## The analytic energy gradient: lithium in two correlated Gaussians

The derivative of a variational energy with respect to a nonlinear parameter of the basis does not require the derivatives of the linear coefficients. Two functions form the smallest basis in which these coefficients can readjust beyond normalisation. We solve that case for lithium in closed form and compare it with the statement for a basis of any size.

### Basis and matrix elements

We use atomic units and the nonrelativistic Hamiltonian for a fixed point nucleus of charge $Z=3$,

$$\hat H=-\frac12\sum_{i=1}^3\nabla_i^2+\sum_w\frac{q_w}{\left|\sum_i w_i\mathbf r_i\right|}.$$

The second sum runs over six three-component columns $w$: the unit vectors $e_i$, with $q_w=-Z$, and the differences $e_i-e_j$ for $i<j$, with $q_w=1$. The ground state is sought among doublets of zero orbital angular momentum, with the spatial functions

$$\phi_k=\exp\Big[-\sum_{i,j}(A_k)_{ij}\,\mathbf r_i\cdot\mathbf r_j\Big],\qquad A_k=L_kL_k^T .$$

The real lower triangular $3\times3$ matrix $L_k$ holds the six parameters of function $k$. Since $v^TA_kv=|L_k^Tv|^2$, the matrix $A_k$ is non-negative for any parameter values. We require the diagonal elements of $L_k$ to be nonzero, which makes $A_k$ positive definite and $\phi_k$ square integrable.

Multiply $\phi_k$ by the spin function $\chi=(\alpha\beta-\beta\alpha)\alpha/\sqrt2$ and antisymmetrise. The spin sum gives each permutation $\hat P$ the weight $\epsilon_P=\operatorname{sgn}(P)\langle\chi|\hat P\chi\rangle$. Up to a common factor, the matrix elements are $H_{kl}=\langle\phi_k|\hat H\hat O|\phi_l\rangle$ and $S_{kl}=\langle\phi_k|\hat O|\phi_l\rangle$, where

$$\hat O=\sum_P\epsilon_P\hat P=1+\hat P_{12}-\tfrac12\big(\hat P_{13}+\hat P_{23}+\hat P_{123}+\hat P_{132}\big).$$

This operator is real, self-adjoint and commutes with $\hat H$.

A permutation replaces $A_l$ in the ket by $B=PA_lP^T$, with $P$ the permutation matrix. The product of bra and ket is then a Gaussian with matrix $M=A_k+B$. In this Gaussian the mean of $\mathbf r_i\cdot\mathbf r_j$ is $\tfrac32(M^{-1})_{ij}$, and the mean of $|\sum_iw_i\mathbf r_i|^{-1}$ is $2/\sqrt{\pi u_w}$, with $u_w=w^TM^{-1}w$. Writing the kinetic energy as half the product of the gradients of bra and ket, we obtain $S_{kl}=\sum_P\epsilon_Ps$ and $H_{kl}=\sum_P\epsilon_Ph$, with

$$s=\frac{\pi^{9/2}}{(\det M)^{3/2}},\qquad h=s\Big[3\operatorname{tr}(A_kM^{-1}B)+\frac{2}{\sqrt\pi}\sum_wq_wu_w^{-1/2}\Big].\tag{1}$$

The energy solves $Hc=ESc$. Throughout, $S$ is positive definite, the eigenvalue is simple, and the real eigenvector obeys $c^TSc=1$.

### Two functions in closed form

For two functions, set $F=H-ES$. The secular equation $\det F=0$ reads $D_SE^2-XE+D_H=0$, with $D_S=\det S$, $D_H=\det H$ and $X=H_{11}S_{22}+H_{22}S_{11}-2H_{12}S_{12}$. Its lower root is

$$E=\frac{X-\sqrt\Delta}{2D_S},\qquad \Delta=X^2-4D_SD_H>0.\tag{2}$$

Now vary the parameters and abbreviate $f_{kl}=dH_{kl}-E\,dS_{kl}$, so that $dF_{kl}=f_{kl}-S_{kl}\,dE$. Differentiating $F_{11}F_{22}-F_{12}^2=0$ gives

$$F_{22}f_{11}-2F_{12}f_{12}+F_{11}f_{22}=\big(F_{22}S_{11}-2F_{12}S_{12}+F_{11}S_{22}\big)\,dE .$$

The bracket on the right equals $X-2D_SE=\sqrt\Delta$. Hence

$$dE=\frac{F_{22}f_{11}-2F_{12}f_{12}+F_{11}f_{22}}{\sqrt\Delta}.\tag{3}$$

No eigenvector was used to reach (3), but its weights can be expressed through one. At the root, $F$ has rank one. Its adjugate is symmetric and has both columns along $c$, so it equals $\kappa cc^T$. Multiplying by $S$ and taking the trace gives $\kappa=\sqrt\Delta$, and therefore

$$c_1^2=\frac{F_{22}}{\sqrt\Delta},\qquad c_1c_2=-\frac{F_{12}}{\sqrt\Delta},\qquad c_2^2=\frac{F_{11}}{\sqrt\Delta}.\tag{4}$$

Equation (3) thus says $dE=c_1^2f_{11}+2c_1c_2f_{12}+c_2^2f_{22}$.

### The general statement

For a basis of any size, differentiate $(H-ES)c=0$ and multiply from the left by $c^T$. The term containing $dc$ vanishes because $c^T(H-ES)=0$, which leaves

$$dE=c^T(dH-E\,dS)\,c.\tag{5}$$

The two-function result is this formula with the products $c_kc_l$ given by (4).

A parameter of $\phi_k$ enters row $k$ and column $k$ of each matrix. Let $\delta$ denote the variation of the bra with the ket held fixed. For $l\ne k$, $dH_{kl}=dH_{lk}=\delta H_{kl}$, so the element appears twice in (5). On the diagonal, bra and ket both vary. They contribute equally because $\hat H\hat O$ is real and self-adjoint, so $dH_{kk}=2\,\delta H_{kk}$. The same holds for $S$. Every term therefore carries a factor of two:

$$dE=2c_k\sum_lc_l\,(\delta H_{kl}-E\,\delta S_{kl}),\tag{6}$$

where the sum includes $l=k$.

With the ket fixed, $\delta M=dA_k$. The identities $\delta\ln\det M=\operatorname{tr}(M^{-1}dA_k)$ and $\delta M^{-1}=-M^{-1}dA_kM^{-1}$ then differentiate each permutation term of (1). For the overlap,

$$\delta s=-\tfrac32\,s\operatorname{tr}(M^{-1}dA_k).$$

For the kinetic energy, first write $A_kM^{-1}B=B-BM^{-1}B$. Collecting all terms gives $\delta h-E\,\delta s=\operatorname{tr}(g\,dA_k)$, with the symmetric matrix

$$g=-\tfrac32(h-Es)M^{-1}+sM^{-1}\Big[3B^2+\frac1{\sqrt\pi}\sum_wq_wu_w^{-3/2}ww^T\Big]M^{-1}.\tag{7}$$

Equation (6) becomes $dE=\operatorname{tr}(G_k\,dA_k)$. Inserting $dA_k=dL_kL_k^T+L_k\,dL_k^T$ and using the symmetry of $G_k$ yields $dE=2\operatorname{tr}(L_k^TG_k\,dL_k)$. The six derivatives are therefore the lower triangle of $2G_kL_k$:

$$\frac{\partial E}{\partial (L_k)_{ij}}=2(G_kL_k)_{ij}\quad(i\ge j),\qquad G_k=2c_k\sum_lc_l\sum_P\epsilon_P\,g,\tag{8}$$

with $g$ evaluated for each $l$ and $P$.

### The gradient at an uncorrelated point

Evaluate the gradient at $L_k=\operatorname{diag}(\lambda_k,\lambda_k,\mu_k)$, where each $\phi_k$ is a product of one-electron Gaussians. The six permutations reduce to three diagonal matrices $B$. The one with $\mu_l^2$ in the third position has weight $2$, and those with $\mu_l^2$ in the first or second position have weight $-1$ each.

Let $a_i$ and $b_i$ be the diagonal elements of $A_k$ and $B$, and let $m_i=a_i+b_i$. Equations (1) and (7) reduce to $s=\pi^{9/2}(m_1m_2m_3)^{-3/2}$ and

$$\frac hs=\sum_i\Big(\frac{3a_ib_i}{m_i}-2Z\sqrt{\frac{m_i}\pi}\Big)+2\sum_{i<j}\sqrt{\frac{m_im_j}{\pi(m_i+m_j)}},$$

$$g_{ii}=-\frac{3(h-Es)}{2m_i}+s\bigg[\frac{3b_i^2}{m_i^2}+\frac1{\sqrt{\pi m_i}}\bigg(\sum_{j\ne i}\Big(\frac{m_j}{m_i+m_j}\Big)^{3/2}-Z\bigg)\bigg],$$

$$g_{ij}=-\frac{s\,\sqrt{m_im_j/\pi}}{(m_i+m_j)^{3/2}}\qquad(i\ne j).$$

The overlap, kinetic and nuclear terms of (7) are diagonal here, so the off-diagonal elements come from the electron repulsion alone.

Take the assumed model parameters $\lambda_1$ = 1.4, $\mu_1$ = 0.3, $\lambda_2$ = 2.5 and $\mu_2$ = 0.2, in inverse bohr. Equation (2) gives the model energy $E$ = -6.41007 hartree. The matrix elements and the weights (4), in atomic units, are:

| $kl$ | $S_{kl}$ | $H_{kl}$ | $c_kc_l$ |
|---|---|---|---|
| 11 | 69.901 | −426.24 | 0.01022 |
| 12 | 12.987 | −108.74 | 0.008753 |
| 22 | 7.7820 | −20.125 | 0.007497 |

The next table compares (8) for the first function with central differences of the root (2). For the differences, each element of $L_1$ is displaced by ±0.00001 inverse bohr in bra and ket alike, and the matrices are rebuilt from (1). Derivatives are in hartree bohr.

| Element of $L_1$ | Gradient (8) | Central difference of (2) |
|---|---|---|
| 11 | 0.48114 | 0.48114 |
| 22 | 0.48114 | 0.48114 |
| 33 | 1.44132 | 1.44132 |
| 21 | -0.44468 | -0.44468 |
| 31 | -0.22298 | -0.22298 |
| 32 | -0.22298 | -0.22298 |

The columns agree to within one part in $10^6$. The differences take twelve solutions of the secular equation, each with readjusted coefficients, whereas (8) takes one. The two pairs of equal entries follow from the symmetry of both functions under exchange of electrons 1 and 2.

The plot below shows the root (2) as a function of $\mu_1=(L_1)_{33}$, with the other parameters at their model values, together with the quotient $c^THc/c^TSc$ for coefficients frozen at their values for $\mu_1$ = 0.3 inverse bohr. The two curves touch at that point and share the slope given by (8), 1.44132 hartree bohr. Readjusting the coefficients lowers the energy on either side, but only in second order, which is why the gradient does not need their derivatives.

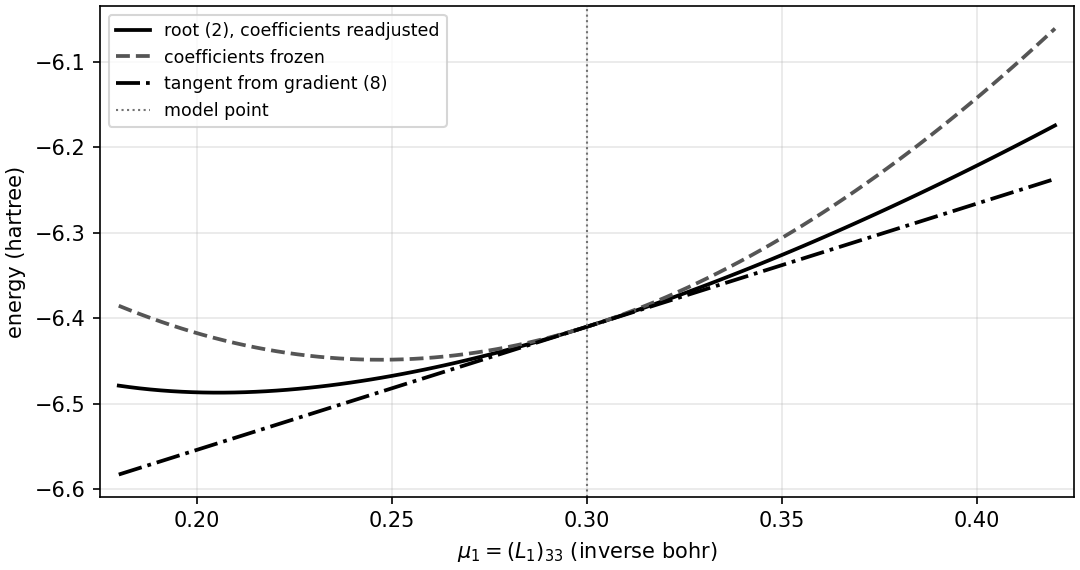

Finally, subtract from each element of $L_1$ its derivative multiplied by $\eta$ = 0.01 in atomic units. To first order the energy changes by $-\eta$ times the sum of the six squared derivatives, which is −0.0284 hartree. Equation (2) at the new point gives a change of −0.0269 hartree.

The three off-diagonal derivatives are negative, so this step makes the off-diagonal elements of $A_1$ positive. The function $\phi_1$ acquires factors $\exp[-2(A_1)_{ij}\,\mathbf r_i\cdot\mathbf r_j]$, which at fixed distances from the nucleus are largest when electrons $i$ and $j$ lie on opposite sides of it.